Stage number for minimum capacitor area of a charge pump

Result

A charge pump with ideal switches delivers a mean current Iout at a voltage Vout from a supply VDD, with clock frequency f. With x = Vout/VDD − 1 > 0 and the stage number N treated as a real variable, the total pump capacitance is least at

N = 2x = 2 (Vout/VDD − 1),

and its least value is

Ctotal = 4x Iout/(f VDD) = 4 (Vout/VDD − 1) Iout/(f VDD).

For a circuit N is an integer, and the best integer follows from a comparison given below.

1. Premises and conventions

P1. The pump is a chain of N capacitors C₁ … C_N and N + 1 switches S₁ … S_(N+1). Switch S₁ joins the supply VDD to the top plate of C₁, switch S_k joins the top plates of C_(k−1) and C_k, and S_(N+1) joins the top plate of C_N to the output. One stage means one pump capacitor.

P2. The bottom plate of each capacitor is driven between 0 and VDD by an ideal clock of frequency f. Neighbouring capacitors are driven in antiphase.

P3. A capacitor is connected to its left neighbour (the supply, for C₁) while its own clock is low, and to its right neighbour (the output, for C_N) while its own clock is high. All switches are open while the clocks change.

P4. The switches are ideal: no voltage drop when closed, no leakage when open, and complete equalisation within each half period. There are no parasitic capacitances.

P5. The output is held at a constant Vout > VDD by a reservoir capacitor, which is not counted in the pump capacitance. The load draws the mean current Iout > 0.

P6. The pump is in its periodic steady state.

P7. All pump capacitors have the same capacitance per area, so least total area means least total capacitance. VDD, Vout, Iout and f are fixed.

2. Charge per period

In the steady state the charge on each top plate returns to its value after one period. What enters through S_k must therefore leave through S_(k+1), so the same charge q passes every switch in each period. The output voltage is constant, so q also equals the charge drawn by the load in one period:

q = Iout/f.     (1)

3. Output voltage

Let U_k be the voltage across C_k, top plate minus bottom plate, at the end of its low half period, and U′_k the same voltage at the end of its high half period. Between these two instants C_k passes the charge q to the right, so

U′_k = U_k − q/C_k.     (2)

While S_k is closed (2 ≤ k ≤ N), C_(k−1) has its clock high and C_k has its clock low. At the end of that half period the two top plates are at equal potential:

U_k = VDD + U′_(k−1) = U_(k−1) + VDD − q/C_(k−1).     (3)

The first capacitor is charged from the supply with its clock low, so U₁ = VDD. The last one is connected to the output with its clock high, so Vout = VDD + U′_N = U_N + VDD − q/C_N. Starting from U₁ and adding the N steps gives

Vout = (N + 1) VDD − (Iout/f) Σ 1/C_k,     (4)

where the sum runs from k = 1 to N. Each stage adds the clock swing VDD and loses q/C_k.

4. Equal capacitors give the least total for a given N

Equation (4) fixes the sum of the reciprocals:

Σ 1/C_k = (f/Iout) [(N + 1) VDD − Vout] = (f VDD/Iout) (N − x).     (5)

The left side is positive, so a pump that meets the specification needs N > x.

Now multiply the sum of the capacitances by the sum of the reciprocals. The N terms with equal indexes contribute 1 each. Each of the N(N − 1)/2 pairs j < k contributes

C_j/C_k + C_k/C_j = 2 + (C_j − C_k)²/(C_j C_k).

Hence

(Σ C_k)(Σ 1/C_k) = N + N(N − 1) + Σ_(j<k) (C_j − C_k)²/(C_j C_k) ≥ N²,     (6)

with equality if and only if all capacitors are equal. Since (5) fixes the second factor, the total is least for C_k = C. Equation (5) then reads N/C = (f VDD/Iout)(N − x), which gives

C = N Iout/[f VDD (N − x)],

Ctotal(N) = N C = [Iout/(f VDD)] · N²/(N − x).     (7)

Two effects compete in (7). More stages mean more capacitors, but they also allow a larger loss q/C per stage and hence a smaller C.

5. Minimum over the stage number

Treat N as a real variable with N > x and write T(N) = N²/(N − x). The quotient rule gives

dT/dN = [2N(N − x) − N²]/(N − x)² = N(N − 2x)/(N − x)².     (8)

The derivative is negative for x < N < 2x, zero at N = 2x and positive for N > 2x. The stationary point is therefore the global minimum on the allowed range. The value there is T(2x) = 4x²/x = 4x, and with (7)

N = 2x,   Ctotal = 4x Iout/(f VDD).     (9)

The same conclusion follows without calculus. Because N² − 4x(N − x) = (N − 2x)²,

T(N) − 4x = (N − 2x)²/(N − x) ≥ 0,     (10)

with equality at N = 2x alone.

6. Loss per stage at the minimum

From (7), the loss per stage relative to the clock swing is

q/(C VDD) = (N − x)/N = 1 − x/N.

At N = 2x this is 1/2. Each stage then loses half the clock swing and raises the voltage by the other half. Without load the same pump would give (N + 1) VDD = 2Vout − VDD.

7. Integer stage number

T falls up to 2x and rises beyond it. If 2x is an integer, it is the best stage number. Otherwise the best integer is one of the two that adjoin 2x, where the lower one is admitted if it exceeds x.

To choose between N and N + 1, both larger than x, compare T(N + 1) with T(N). Multiplying by the positive denominators, T(N + 1) < T(N) means

(N + 1)²(N − x) < N²(N + 1 − x).

Subtracting the right side from the left leaves N(N + 1) − (2N + 1)x, so the extra stage reduces the total capacitance exactly when

x > N(N + 1)/(2N + 1).     (11)

The cost of a departure from 2x follows from (10). With N = 2x(1 + δ) and δ > −1/2,

Ctotal(N)/Ctotal(2x) = (1 + δ)²/(1 + 2δ) = 1 + δ²/(1 + 2δ).     (12)

The relative increase has no term linear in δ.

8. Numerical illustration

Take a pump for the periphery of a flash memory with Vout = 20 V, Iout = 10 µA, f = 20 MHz and VDD = 3.3 V, under premises P1 to P7.

Step 1, voltage ratio:
x = Vout/VDD − 1 = 5.061.

Step 2, real-valued optimum from (9):
N = 2x = 10.12
Ctotal = 3.0670 pF.

Step 3, integer choice. The adjoining integers are 10 and 11, and both exceed x. For N = 10 the right side of (11) is 5.238, which is larger than x. The extra stage would therefore increase the total, and N = 10 is the best integer.

Step 4, totals from (7):
N = 6 (fewest stages that can reach Vout): Ctotal = 5.8065 pF
N = 10: Ctotal = 3.0675 pF
N = 11: Ctotal = 3.0867 pF

The choice N = 10 lies 0.015 % above the real-valued minimum. The pump with the fewest stages needs 1.89 times the capacitance of the best one.

The total pump capacitance Ctotal from (7) is plotted against the stage number N for Vout = 20 V, VDD = 3.3 V, Iout = 10 µA and f = 20 MHz, with the three integer choices of step 4 marked. It falls steeply as stages are added to the shortest pump, is flat around N = 2x and rises slowly beyond.

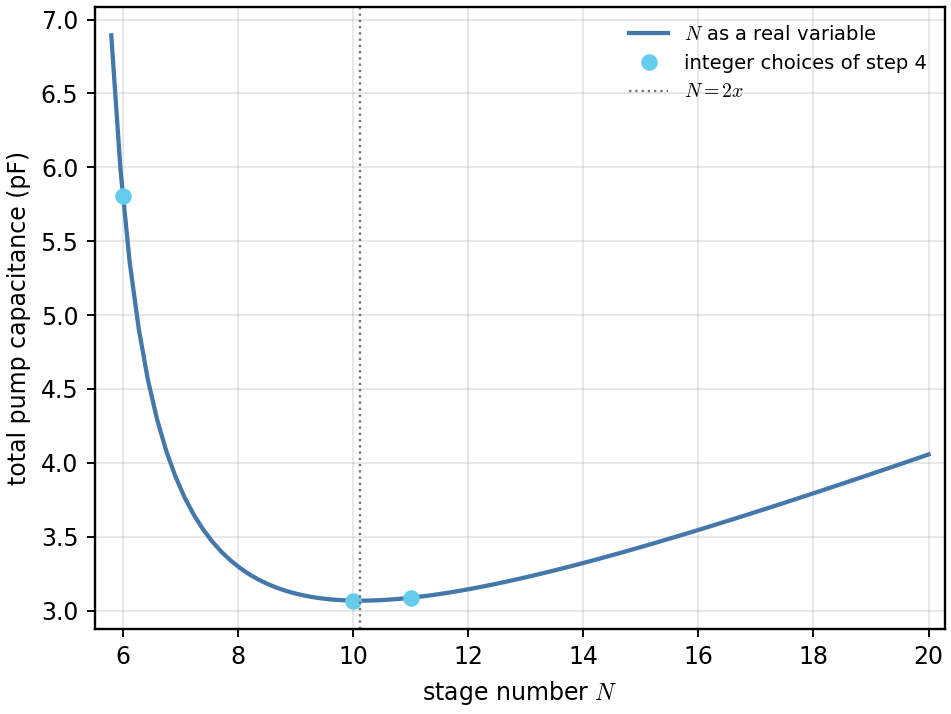

Step 5, the single stage at N = 10:
capacitance C = 0.3067 pF
charge per period q = Iout/f = 0.500 pC
loss q/C = 1.63 V
voltage gain VDD − q/C = 1.67 V

Starting from VDD and adding this gain 10 times gives 20.00 V, as specified.

Step 6, area. With an assumed capacitance density of 1 fF/µm², the pump capacitors of this model circuit occupy 3067 µm².